What does the Andreev approximation give at an NS boundary, and when does it break down?

I am studying the boundary between a normal (N) and a superconducting (S) domain in the intermediate state of pure indium. The Andreev approximation throws away the second derivatives in the Bogoliubov-de Gennes equations. Could someone work an example with numbers, showing what it predicts, how much ordinary reflection it misses, and at which angles it fails?

Answer

For a step in the pair potential the equations can be solved both with and without the second derivatives, and the two solutions compared. The problem below does this for a model metal. Its parameters are assumed, so the numbers belong to the model and are not data for indium.

Problem

A clean metal has a parabolic band with an assumed Fermi energy E_F = 8 eV and an assumed mass equal to the free-electron mass, m = 9.11 × 10⁻³¹ kg, on both sides of the plane x = 0. The pair potential is zero in N (x < 0) and has the real, assumed value Δ = 0.5 meV in S (x > 0). The model has no barrier and no impurities, and the vector potential is set to zero.

An electron arrives from N with energy E, measured from E_F, where 0 ≤ E < Δ. Its wave vector along the boundary is written k_F cos α. Its wave number is k_F√(1 + E/E_F), so its grazing angle θ obeys sin²θ = (E_F sin²α + E)/(E_F + E). Thus α equals θ at E = 0, and α = 90° is normal incidence at every E.

(a) In the Andreev approximation, find the reflected wave and the decay length in S for E = 0.25 meV at normal incidence.
(b) Find the probability R of normal reflection that the approximation misses.
(c) At E = 0, find the angle below which R exceeds 0.01. At E = 0.25 meV, find the grazing angle below which no hole is reflected.
(d) Average R over the incident flux at E = 0.

Solution

With time dependence exp(−iEt/ħ), the electron and hole amplitudes u and v obey

H₀u + Δ(x)v = Eu,
−H₀v + Δ*(x)u = Ev,   (1)

where H₀ = −ħ²∇²/(2m) − E_F. The data give

k_F = √(2mE_F)/ħ = 14.5 nm⁻¹,
v_F = ħk_F/m = 1.68 × 10⁶ m/s,
b = Δ/E_F = 6.25 × 10⁻⁵.

(a) The Andreev approximation

Write (u, v) = exp(ik_F n·r)(U, V), where n is a unit vector with x component sin α. Acting on this product, H₀ becomes −iħv_F n·∇ − ħ²∇²/(2m) acting on the envelope. Dropping the second term gives the Andreev equations:

−iħv_F n·∇U + Δ(x)V = EU,
+iħv_F n·∇V + Δ*(x)U = EV.   (2)

In S try (U, V) ∝ exp(−x/L) and put Ω = ħv_F sin α/L. Then (E − iΩ)U = ΔV and (E + iΩ)V = ΔU. A nonzero solution requires E² + Ω² = Δ², so the decaying wave has

Ω = √(Δ² − E²),   L = ħv_F sin α/Ω,
V/U = (E − iΩ)/Δ = exp(−iγ),   γ = arccos(E/Δ).   (3)

Measured along n, the amplitude decays over L/sin α = ħv_F/Ω.

In N the equations decouple: U = exp(iEx/(ħv_F sin α)) and V = a exp(−iEx/(ħv_F sin α)). The V wave is a hole with group velocity −v_F n, which retraces the electron's path. Equations (2) are of first order, so U and V are continuous at x = 0, and a = exp(−iγ). The hole is reflected with probability |a|² = 1, leaving R = 0.

For E = 0.25 meV at normal incidence,

Ω = 0.433 meV,
L = (1.10 meV·μm)/(0.433 meV) = 2.55 μm,
γ = 1.05 rad = 60°.

The phase of the hole relative to the electron at the boundary is −γ.

For these envelopes, the ratio of the dropped term to the retained derivative term has magnitude Ω/(4μ) in S and E/(4μ) in N, where μ = E_F sin²α. Since neither Ω nor E exceeds Δ, both ratios are small when

δ = Δ/μ = Δ/(E_F sin²α) ≪ 1.   (4)

(b) Keeping the second derivatives

The wave vector along the boundary is conserved. Separating it turns (1) into a one-dimensional problem with μ in place of E_F. With k = k_F sin α, the wave numbers are

kₑ = k√(1 + E/μ),   kₕ = k√(1 − E/μ),   q± = k√(1 ± iΩ/μ),

where q₊ and q₋ have positive real parts. In N,

u = exp(ikₑx) + r exp(−ikₑx),   v = a exp(ikₕx).

In S there are two decaying waves:

(u, v) = C (1, exp(−iγ)) exp(iq₊x) + D (1, exp(iγ)) exp(−iq₋x).

Continuity of u, v and their derivatives at x = 0 gives

1 + r = C + D,
kₑ(1 − r) = q₊C − q₋D,
a = C exp(−iγ) + D exp(iγ),
kₕa = q₊C exp(−iγ) − q₋D exp(iγ).

Eliminating a from the last two equations fixes

η = D/C = exp(−2iγ)(q₊ − kₕ)/(q₋ + kₕ),

and the first two then give

r = [kₑ − q₊ + η(kₑ + q₋)]/[kₑ + q₊ + η(kₑ − q₋)],   R = |r|².   (5)

To first order in δ, using E ± iΩ = Δ exp(±iγ),

q₊ − kₕ = (kδ/2) exp(iγ),
kₑ − q₊ = (kδ/2) exp(−iγ),
η = (δ/4) exp(−iγ).

The numerator of (5) becomes kδ exp(−iγ) and the denominator tends to 2k. To leading order, therefore,

r = (δ/2) exp(−iγ),   R = δ²/4 = Δ²/(4E_F² sin⁴α).   (6)

At this order R is independent of E. As δ → 0, r and D vanish and a → exp(−iγ), which recovers part (a).

At normal incidence δ = b, and (6) gives R = 9.77 × 10⁻¹⁰. The unexpanded formula (5) at E = 0.25 meV gives 9.77 × 10⁻¹⁰.

(c) Grazing incidence

At E = 0, γ = π/2 and kₑ = kₕ = k. Write q±/k = p ± iσ. Then p² − σ² = 1 and p² + σ² = s, where s = √(1 + δ²), so σ² = (s − 1)/2. Equation (5) reduces to r = (1 − s − 2iσ)/(1 + s), and for any δ

R = (s − 1)/(s + 1).   (7)

Here is (7) at four angles, with the leading term (6) for comparison:

α = 90°:  δ = 6.25 × 10⁻⁵,  R = 9.77 × 10⁻¹⁰,  δ²/4 = 9.77 × 10⁻¹⁰
α = 5°:  δ = 0.00823,  R = 1.69 × 10⁻⁵,  δ²/4 = 1.69 × 10⁻⁵
α = 1°:  δ = 0.205,  R = 0.0103,  δ²/4 = 0.0105
α = 0.2°:  δ = 5.13,  R = 0.679,  δ²/4 = 6.58

The crossover δ = 1 lies at sin α = √(Δ/E_F), or α = 0.453°, where R = 3 − 2√2 = 0.172. As α → 0, R tends to 1, whereas (2) predicts zero at every angle.

The probability R of normal reflection at E = 0 is plotted against α on logarithmic axes for b = 6.25 × 10⁻⁵, with the crossover δ = 1 and the level R = 0.01 marked. Well above 0.453° the exact result (7) follows the leading term (6) and falls as 1/sin⁴α. At smaller angles it levels off toward 1, while the leading term keeps growing and exceeds 1.

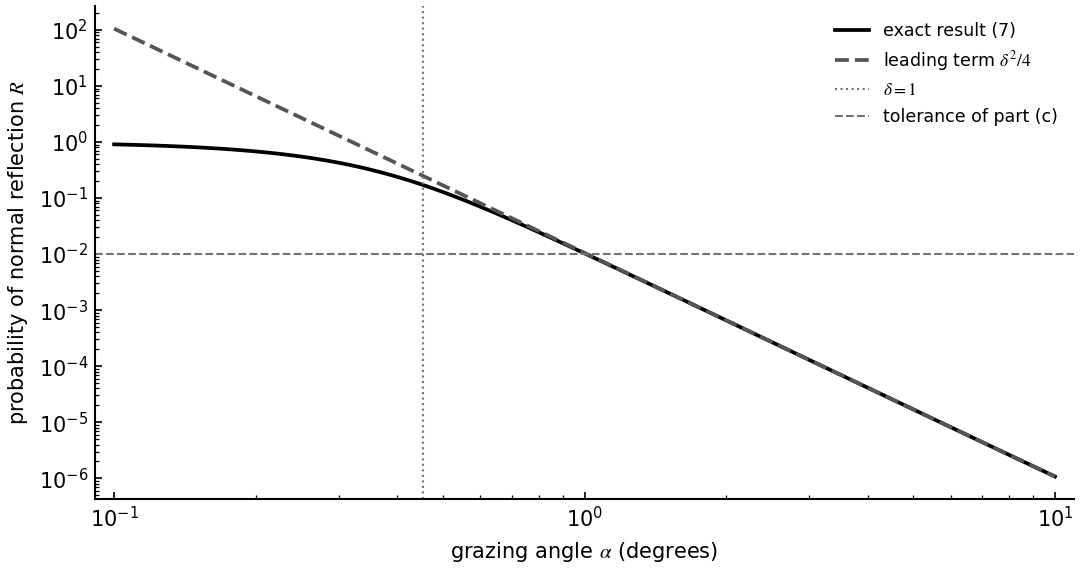

Solving (7) for R = ε gives δ = 2√ε/(1 − ε). Thus R exceeds ε when

sin²α < b(1 − ε)/(2√ε).

For ε = 0.01 this means α < 1.01°.

For E > 0 the hole channel can close. By (1), Im(u*u″) = Im(v*v″), with primes denoting x derivatives, so the current (ħ/m) Im(u*u′ − v*v′) is independent of x. It vanishes deep in S, and for real kₕ this gives

R + (kₕ/kₑ)|a|² = 1.

When μ < E, the bounded hole wave in N has kₕ = −i|kₕ| and carries no current, so R = 1. The threshold μ = E lies at sin²α = E/E_F, that is, at sin²θ = 2E/(E_F + E). At every smaller θ the wave vector along the boundary exceeds the hole's wave number k_F√(1 − E/E_F), so the channel stays closed. At E = 0.25 meV no hole is reflected for θ < 0.453°.

(d) Average over the incident flux

On a spherical Fermi surface the normal velocity is proportional to sin α and the solid angle to cos α dα. The normalized flux weight is therefore dy, with y = sin²α running from 0 to 1.

Substitute y = b sinh t. Then δ = 1/sinh t and s = coth t, and (7) becomes R = exp(−2t). With sinh T = 1/b,

⟨R⟩ = b ∫₀ᵀ exp(−2t) cosh t dt = b[2/3 − exp(−T)/2 − exp(−3T)/6].

For b ≪ 1 this tends to 2Δ/(3E_F). Here ⟨R⟩ = 4.17 × 10⁻⁵, which is 4.27 × 10⁴ times the value at normal incidence. The average is of first order in Δ/E_F because R is of order one in the grazing range δ > 1, which carries the fraction b of the flux. Stopping the integral at sinh t = 1 shows that this range supplies 67% of ⟨R⟩.

For a clean, barrier-free step with zero vector potential and 0 ≤ E < Δ, the Andreev approximation thus holds when sin²α ≫ Δ/E_F. In this model that excludes grazing angles of order 0.453° and below.